Exact time-dependent limits of the EWMA chart

1. The question and the result

An epitaxy process deposits a SiGe layer, and each run yields one recorded thickness x_t, where t = 1, 2, 3, … counts the runs since the chart was started. An exponentially weighted moving average (EWMA) chart does not plot x_t itself. It plots

z_t = r x_t + (1 − r) z_(t−1),   (1)

where the constant r is the weight of the newest reading. The control limits are placed at a chosen multiple L of the standard deviation of the plotted quantity, on both sides of the target. They therefore require the variance of z_t. For a chart started at the target this variance depends on t:

Var(z_t) = σ² [r/(2 − r)] [1 − (1 − r)^(2t)].   (2)

Here σ² is the variance of a single recorded value x_t. The sections below derive equation (2), turn it into control limits, and draw the consequences for the first runs of a chart.

2. Premises and notation

The derivation rests on five premises.

(a) While the process is in control, every recorded value x_t has the same mean μ₀, and μ₀ is the target.

(b) Every x_t has the same finite variance σ² > 0.

(c) The values x_1, x_2, x_3, … are mutually independent.

(d) The weight r is a constant with 0 < r < 1.

(e) The chart starts at z_0 = μ₀, which is a fixed number and not a random quantity.

The values of μ₀ and σ are taken as known. No particular shape of distribution is assumed until Section 10.

The symbol σ refers to the quantity that enters equation (1). If x_t is the average of several sites on a wafer, then σ² is the run-to-run variance of that average, and not the variance among the sites.

Three abbreviations shorten the algebra:

q = 1 − r, so that 0 < q < 1,
y_t = x_t − μ₀, the deviation of a reading from the target,
d_t = z_t − μ₀, the deviation of the plotted point from the target.

Subtracting a constant does not change a variance, so Var(z_t) = Var(d_t) and Var(x_t) = Var(y_t) = σ². By premise (a), E[y_t] = 0, where E denotes the expected value.

3. Step one: write the plotted point as a sum over readings

Since r + q = 1, the target can be written as μ₀ = r μ₀ + q μ₀. Subtracting this from equation (1) gives

d_t = r y_t + q d_(t−1), with d_0 = 0.   (3)

The starting value d_0 = 0 is premise (e). The first three runs follow by substitution:

d_1 = r y_1
d_2 = r y_2 + q d_1 = r (y_2 + q y_1)
d_3 = r y_3 + q d_2 = r (y_3 + q y_2 + q² y_1)

The pattern is that a reading taken j runs ago carries the weight r q^j:

d_t = r Σ q^j y_(t−j), with j running from 0 to t − 1.   (4)

Induction proves it for every t. For t = 1 the sum has the single term j = 0 and gives d_1 = r y_1, which is correct. Suppose now that equation (4) holds for t − 1. Multiplying that sum by q raises each power of q by one:

q d_(t−1) = r Σ q^(j+1) y_(t−1−j), with j from 0 to t − 2.

With the new index k = j + 1 the right side becomes r Σ q^k y_(t−k), with k from 1 to t − 1. Equation (3) adds r y_t, which is the missing term k = 0. The result is equation (4) for t, and the induction is complete.

4. Step two: the mean

Taking the expected value of equation (4) term by term gives E[d_t] = 0, because each E[y_(t−j)] is zero. Hence

E[z_t] = μ₀ for every t.   (5)

The centre line of the chart is therefore the target from the first run onward.

The weights also show where the start value enters. The sum W_t = r Σ q^j, with j from 0 to t − 1, satisfies

W_t − q W_t = r (1 − q^t),

because all inner terms cancel. Since 1 − q = r, this gives

W_t = 1 − q^t.   (6)

After t runs the readings together carry the weight 1 − q^t, and the start value z_0 carries the remaining weight q^t. A fixed start value has no variance. This is why the plotted point varies less in the first runs than later.

5. Step three: the variance as a sum of squares

Because E[d_t] = 0, the variance of d_t is the expected value of its square. Squaring equation (4) produces a double sum:

Var(z_t) = r² Σ Σ q^(j+k) E[y_(t−j) y_(t−k)], with j and k each from 0 to t − 1.

For j ≠ k the two readings are different, and by premise (c) they are independent. The expected value of their product is then the product of their expected values, which is zero. For j = k the expected value is E[y²] = σ². The terms with j = k remain:

Var(z_t) = r² σ² Σ q^(2j), with j from 0 to t − 1.   (7)

The weights enter squared, so the ratio of successive terms is q² and not q. This is the origin of the exponent 2t in equation (2).

6. Step four: the finite geometric sum

Let S = 1 + q² + q⁴ + … + q^(2t−2) be the sum in equation (7). Multiplying by q² gives

q² S = q² + q⁴ + … + q^(2t).

Subtracting the second line from the first cancels every term except the first of S and the last of q² S:

(1 − q²) S = 1 − q^(2t).

The factor on the left is 1 − q² = (1 − q)(1 + q) = r (2 − r). It is positive, so division is allowed:

S = [1 − q^(2t)] / [r (2 − r)].

Inserting S in equation (7) cancels one factor r:

Var(z_t) = σ² [r/(2 − r)] [1 − q^(2t)].

With q = 1 − r this is equation (2).

Direct calculation of the first run checks the exponent. Equation (3) gives d_1 = r y_1, hence Var(z_1) = r² σ². Equation (2) gives σ² [r/(2 − r)] · r (2 − r) = r² σ², in agreement. An exponent t in place of 2t would give σ² r²/(2 − r), which is a different value because 2 − r ≠ 1 for r < 1.

7. A second route: the variance obeys its own recursion

The result can also be reached without unrolling the average. Write V_t = Var(z_t). In equation (3), d_(t−1) depends on the readings up to run t − 1, and y_t is independent of all of them. The variances of the two parts therefore add:

V_t = r² σ² + q² V_(t−1), with V_0 = 0.   (8)

A value V* that this recursion leaves unchanged must satisfy V* = r² σ² + q² V*. Solving for it gives

V* = r² σ²/(1 − q²) = σ² r/(2 − r).   (9)

Subtracting the equation for V* from equation (8) removes the constant term:

V_t − V* = q² (V_(t−1) − V*).

Each run multiplies the distance from V* by q². After t runs from V_0 = 0 the distance is V_t − V* = −q^(2t) V*, so

V_t = V* [1 − q^(2t)].

This is equation (2) again. The second route gives the two factors a meaning: the first bracket sets the final level of the variance, and the second describes the approach to it.

8. The control limits and their shape

With the multiple L > 0, the upper and lower control limits at run t are

UCL_t = μ₀ + H_t and LCL_t = μ₀ − H_t,

H_t = L σ √{ [r/(2 − r)] [1 − (1 − r)^(2t)] }.   (10)

Three properties follow from equation (10).

First, the half-width at the first run is H_1 = L r σ. The point z_1 deviates from the target by r |x_1 − μ₀|. It lies outside the limits when r |x_1 − μ₀| > L r σ, that is, when |x_1 − μ₀| > L σ. At the first run the chart thus applies an ordinary L-sigma test to the single reading.

Second, H_t grows with every run, because q^(2t) decreases as t increases.

Third, q^(2t) tends to zero as t grows without bound, so the half-width tends to

H_∞ = L σ √[r/(2 − r)].   (11)

Limits placed at μ₀ ± H_∞ from the first run onward are called constant limits below. The ratio of the two half-widths is

H_t/H_∞ = √[1 − q^(2t)].   (12)

This ratio is below 1 at every finite t. With the same L, a point outside the constant limits is therefore also outside the exact ones. Applied to the same record, the exact limits signal no later than the constant limits. The same argument covers false alarms: each false alarm of the constant limits is also one of the exact limits.

The number of runs needed to reach a fraction f of the final half-width, with 0 < f < 1, follows from equation (12). The condition √[1 − q^(2t)] ≥ f is equivalent to q^(2t) ≤ 1 − f². Taking logarithms and dividing by 2 ln q, which is negative and so reverses the inequality, gives

t ≥ ln(1 − f²) / [2 ln(1 − r)].   (13)

The smallest whole number t that satisfies this condition is the first run at which the fraction is reached.

9. What changes if the start value is an average

Premise (e) can be replaced to show its role. Let z_0 be the mean of m earlier readings that obey premises (a) to (c) and are independent of x_1, x_2, and so on. Then z_0 has the mean μ₀ and the variance σ²/m. Recursion (8) still holds, but it starts at V_0 = σ²/m. The distance from V* again shrinks by the factor q² per run:

V_t = V* + q^(2t) (σ²/m − V*),

or, with V* inserted,

Var(z_t) = σ² { [r/(2 − r)] [1 − q^(2t)] + q^(2t)/m }.   (14)

The additional term q^(2t)/m is the variance that the start value brings in. It tends to zero as m grows, and equation (2) returns.

Equation (14) also gives a scale for the memory of the chart. If m = (2 − r)/r, then σ²/m = V*, and the variance equals V* from the start. The final variance of the EWMA is thus the variance of a plain average of (2 − r)/r independent readings, whenever this ratio is a whole number.

The remaining sections return to premise (e), with z_0 fixed at the target.

10. The probability of a point outside the limits

Let the readings now also be normally distributed. By equation (4), z_t is then a weighted sum of independent normal variables plus a constant, so it is normal as well. Its mean is μ₀, and its standard deviation is H_t/L. The standardised deviation (z_t − μ₀) L/H_t is therefore a standard normal variable, and

P(z_t outside the exact limits) = erfc(L/√2) at every t,   (15)

where erfc is the complementary error function. The probability refers to one given run t and counts both sides.

For constant limits the distance from the centre line to the limit is H_∞. Measured in standard deviations of z_t, it is L H_∞/H_t = L/√[1 − q^(2t)]. The probability becomes

P(z_t outside the constant limits) = erfc( L / √{2 [1 − q^(2t)]} ).   (16)

Since erfc decreases with its argument, this probability is smaller than the one in equation (15) at every finite t, and it rises towards it. The exact limits thus hold the false-alarm probability per run at one level from the first run onward, while constant limits start with a lower one.

The probabilities of several runs may not be multiplied as if the points were independent. Applying equation (3) k times after run t gives d_(t+k) = q^k d_t + (terms in readings later than t). The later readings are independent of d_t, so

Cov(z_t, z_(t+k)) = q^k Var(z_t),   (17)

which is positive. Plotted points are correlated although the readings are independent. A bound that needs no independence is Boole's inequality: the probability of at least one false alarm in the first n runs is at most n erfc(L/√2).

11. The response to a shift that is present from the start

Suppose that the mean of the process is μ₀ + δσ from run 1 onward, with δ > 0, while the variance and the independence are unchanged. Each y_t then has the mean δσ. By equations (4) and (6),

E[z_t] − μ₀ = δσ (1 − q^t).   (18)

Adding a constant to the readings leaves the variance in equation (2) as it was. The expected deviation, measured in standard deviations of z_t, is

κ_t = δ (1 − q^t) / √{ [r/(2 − r)] [1 − q^(2t)] }.

The factorisation 1 − q^(2t) = (1 − q^t)(1 + q^t) simplifies this to

κ_t = δ √{ [(2 − r)/r] (1 − q^t)/(1 + q^t) }.   (19)

At t = 1 the fraction (1 − q)/(1 + q) equals r/(2 − r), so κ_1 = δ. As t grows, q^t falls, the fraction rises, and κ_t increases towards δ √[(2 − r)/r]. The accumulated readings therefore make the shift stand out more strongly than it does in a single reading.

For normal readings the probability that z_t lies outside the exact limits is

P = Φ(κ_t − L) + Φ(−κ_t − L),   (20)

where Φ is the cumulative standard normal distribution. The first term belongs to the upper limit and the second to the lower one. For constant limits, L is replaced by the larger number L/√[1 − q^(2t)].

12. Numerical illustration: SiGe layer thickness with r = 0.1

A model process deposits a SiGe layer with a target thickness of 40 nm. The standard deviation of the recorded thickness from run to run is assumed to be σ = 0.5 nm. The chart uses r = 0.1 and L = 2.7, and it is started at the target. The numbers below are those of this model process.

The half-width at the first run is L r σ = 0.135 nm. The final half-width from equation (11) is 0.310 nm. By equation (13), the exact half-width reaches the fraction 0.99 of its final value at run 19. The final variance of z_t is that of a plain average of (2 − r)/r = 19 readings.

Seven made-up readings serve as the record. The columns give the run, the reading, the plotted value from equation (1), and the exact upper limit from equation (10), with all thicknesses in nm.

t    x_t    z_t    UCL_t
1    40.6    40.060    40.135
2    40.3    40.084    40.182
3    40.9    40.166    40.212
4    40.5    40.199    40.234
5    40.8    40.259    40.250
6    40.7    40.303    40.262
7    40.6    40.333    40.272

The constant upper limit is 40.310 nm for all runs. In runs 1 to 4 the plotted value stays below the exact upper limit. In run 5 it exceeds that limit, and the chart signals. The constant limit is not exceeded until run 7. For this record the exact limits give the signal two runs earlier.

The plotted value z_t is shown against the run t together with the two upper limits, for a target of 40 nm, σ = 0.5 nm, r = 0.1 and L = 2.7. The exact limit applies at whole t only and is drawn as a continuous curve to guide the eye. The points pass above it between runs 4 and 5, while it is still well below the constant limit, which they pass only between runs 6 and 7.

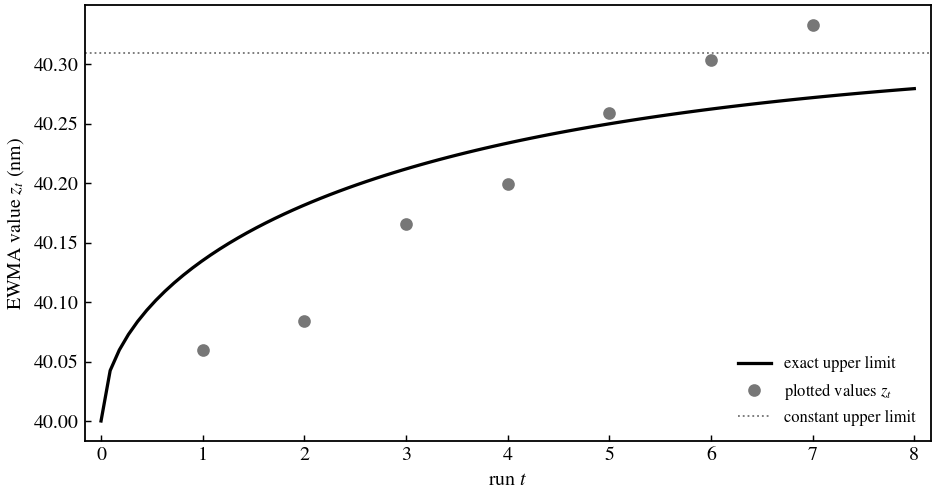

The first run shows the difference most directly. With exact limits, z_1 signals if the first reading deviates from the target by more than L σ = 1.35 nm. With constant limits, the condition r |x_1 − μ₀| > H_∞ requires a deviation of more than H_∞/r = 3.10 nm. If the readings are normal and the process is on target, the probability of a false alarm at the first run is 0.00693 with exact limits and 5.9 × 10⁻¹⁰ with constant limits.